Gd²⁰⁺, array 4d⁸ → 4d⁷4f: centroid shift and the missing G¹ term

1. CONVENTIONS AND MODEL

- Each configuration stands alone (no configuration mixing). Both use the same orbitals.
- Centroid = mean of E(upper) − E(lower), weighted by the electric-dipole line strength S.
- Shift δ = centroid minus the difference of the two configuration averages.
- Δ = energy of the LS-coupled ¹P state of 4d⁹4f minus the average of 4d⁹4f, written with the Slater integrals of the array under study.
- Fᵏ, Gᵏ = direct and exchange 4d–4f Slater integrals. (a b c; 0 0 0) is a 3j symbol, {a b c; d e f} a 6j symbol.

Assumed model values: F² = 20 eV, F⁴ = 13 eV, G¹ = 24 eV, G³ = 15 eV, G⁵ = 10 eV. The difference of configuration averages is assumed to be 150 eV. All energies below belong to this model.

2. WRONG ATTEMPT (the result is false)

W1. For 4d⁸ → 4d⁷4f, δ = (7/9)Δ. (This line is sound; proof in section 5.)

W2. 4d⁹4f is a closed 4d shell with one hole, plus one 4f electron. For L = 1 the direct hole–electron energy is −F⁰ − (8/35)F² − (2/21)F⁴.

W3. "Exchange between hole and electron averages out over the array, so the term energy needs no exchange part."

W4. The average hole–electron energy is −F⁰ + (3/70)G¹ + (2/105)G³ + (5/231)G⁵. Subtracting it from W2:
Δ(wrong) = −(8/35)F² − (2/21)F⁴ − (3/70)G¹ − (2/105)G³ − (5/231)G⁵ = −7.34 eV.

W5. δ(wrong) = (7/9)Δ(wrong) = −5.71 eV. WRONG.

3. SYMPTOM

Offsets from a configuration average must average to zero over all 140 states of 4d⁹4f. Apply W2–W4 to every LS term. The F² and F⁴ parts cancel in the sum weighted by (2S+1)(2L+1). What remains is
−(3/70)G¹ − (2/105)G³ − (5/231)G⁵ = −1.53 eV per state, not zero.
A positive exchange energy is missing from some of the terms.

4. FAULTY LINE

It is W3. The average in W4 contains exchange, while the term energy in W2 does not. Nor does exchange average out: the dipole operator, acting on the closed shell, creates the ¹P state alone, and that state carries the whole G¹ part of the hole–electron exchange.

5. MENDED DERIVATION

5a. Dependence on N

Let i, j, k, l label the 10 spin orbitals of 4d, and a, b the 14 of 4f. The dipole component q is
D_q = Σ D_bl f_b† d_l (D_bl depends on q).

Summed over q and the full 4f shell, Σ D*_ak D_al is a rotational scalar, so it equals κ δ_kl. Three consequences:

- Every state of 4dᴺ has total strength κN. The lower level therefore enters with its plain average.
- For any operator O acting on the 4d shell, Σ_i Tr(d_i† O d_i) = (11−N) Tr O, the right-hand trace running over 4dᴺ⁻¹. The 4d–4d repulsion and the 4d one-electron terms of the upper level therefore enter with their plain averages.
- Summed over q and the full 4d shell, Σ D_ai D*_bi is proportional to δ_ab. The 4f one-electron terms, spin–orbit included, also enter with their average.

Only the 4d–4f repulsion V = Σ v_ai,bj f_a† d_i† d_j f_b can shift the centroid. Here v_ai,bj is the direct minus the exchange integral. Its weighted sum contains
Tr(d_k† d_i† d_j d_l) = C(8, N−2) (δ_kl δ_ij − δ_kj δ_il),
since C(8, N−2) determinants of 4dᴺ contain two chosen orbitals. The total strength contains
Tr(d_k† d_l) = C(9, N−1) δ_kl.
The ratio of the counts is C(8, N−2)/C(9, N−1) = (N−1)/9. The weighted mean of V is thus (N−1)A/9, with A independent of N at fixed Slater integrals.

The configuration average of V is (N−1)v̄, where v̄ is the mean energy of one 4d–4f pair. Hence
δ = (N−1)(A − 9v̄)/9.

Fix A at N = 10. The lower level is then a closed shell, and D_q leads to ¹P alone, so A − 9v̄ = Δ. Result:

δ = (N−1)Δ/9 for 4dᴺ → 4dᴺ⁻¹4f, 1 ≤ N ≤ 10.

5b. The ¹P offset

Direct part. The electron–electron coefficient of Fᵏ in a 4d4f term is
x_k(L) = (−1)ᴸ 35 (2 k 2; 0 0 0)(3 k 3; 0 0 0){2 3 L; 3 2 k}.
For L = 1: x₂ = 8/35, x₄ = 2/21. A hole reverses the sign.

Exchange part. For M = 0 the ¹P state is a sum of excitations 4d(m) → 4f(m), equal for both spins, with amplitudes c_m/√2, where
c_m = ⟨3m|cos θ|2m⟩ = √((9−m²)/35), Σ c_m² = 1.
Hole–electron exchange is the Coulomb interaction of transition densities. Its multipole k contributes Gᵏ times the square of
√2 Σ c_m ⟨3m|Cᵏ₀|2m⟩.
For k = 1 the sum is 1, which gives +2G¹. For k = 3 and 5 it vanishes, because 3j symbols of different rank are orthogonal.

Average. v̄ = F⁰ − ½ Σ (2 k 3; 0 0 0)² Gᵏ, with squares 3/35, 4/105, 10/231 for k = 1, 3, 5. The average hole–electron energy is −v̄. Subtracting it:

Δ = −(8/35)F² − (2/21)F⁴ + (137/70)G¹ − (2/105)G³ − (5/231)G⁵ = 40.7 eV.

The coefficient 137/70 is 2 − 3/70. The wrong attempt kept the −3/70 and lost the 2.

5c. Independent check at N = 2

The strength reaching a term (S, L) of 4d4f from all of 4d² is proportional to
(2S+1)(2L+1) Σ (2L₀+1){2 2 L₀; 1 L 3}², summed over L₀ with L₀+S even.
The term energy is
F⁰ + Σ x_k(L)Fᵏ + (−1)ˢ Σ 35(2 k 3; 0 0 0)²{2 3 L; 2 3 k}Gᵏ.
The weighted mean minus v̄ is 4.52 eV. The formula gives Δ/9 = 4.52 eV.

5d. Companion array 4p⁶4dᴺ → 4p⁵4dᴺ⁺¹

Count holes. The lower level has M = 10−N holes in 4d, and the transition moves one of them to 4p. Written for holes, the Coulomb energy is again a two-body interaction, plus constants and scalar one-electron terms, which do not shift the centroid. Section 5a then applies with M for N and 4p for 4f. The factor is (M−1)/9 = (9−N)/9. At N = 0 the upper level reached is ¹P of 4p⁵4d, so this factor multiplies the ¹P offset in 4p⁵4d. For Gd²⁰⁺, N = 8 and the factor is 1/9.

6. SIZE OF THE ERROR IN Gd²⁰⁺

With N = 8:

δ(correct) = (7/9)Δ = 31.6 eV
δ(wrong) = −5.71 eV
δ(correct) − δ(wrong) = (7/9)·2G¹ = (14/9)G¹ = 37.3 eV

The slip reverses the sign of the shift. With the assumed difference of averages, the centroid energy corresponds to a vacuum wavelength hc/E of 6.83 nm; the wrong attempt puts it at 8.59 nm.

The correct and wrong shifts coincide only at G¹ = 0 and move apart in proportion to G¹. The figure plots both values of δ for N = 8 against G¹, with F² = 20 eV, F⁴ = 13 eV, G³ = 15 eV and G⁵ = 10 eV held fixed. The correct shift starts negative and changes sign well below the assumed G¹ = 24 eV, while the wrong one stays negative throughout.

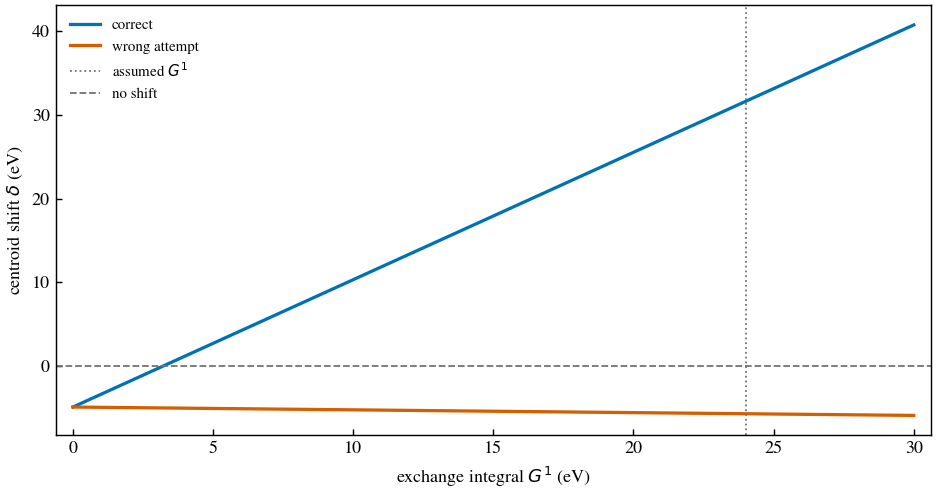

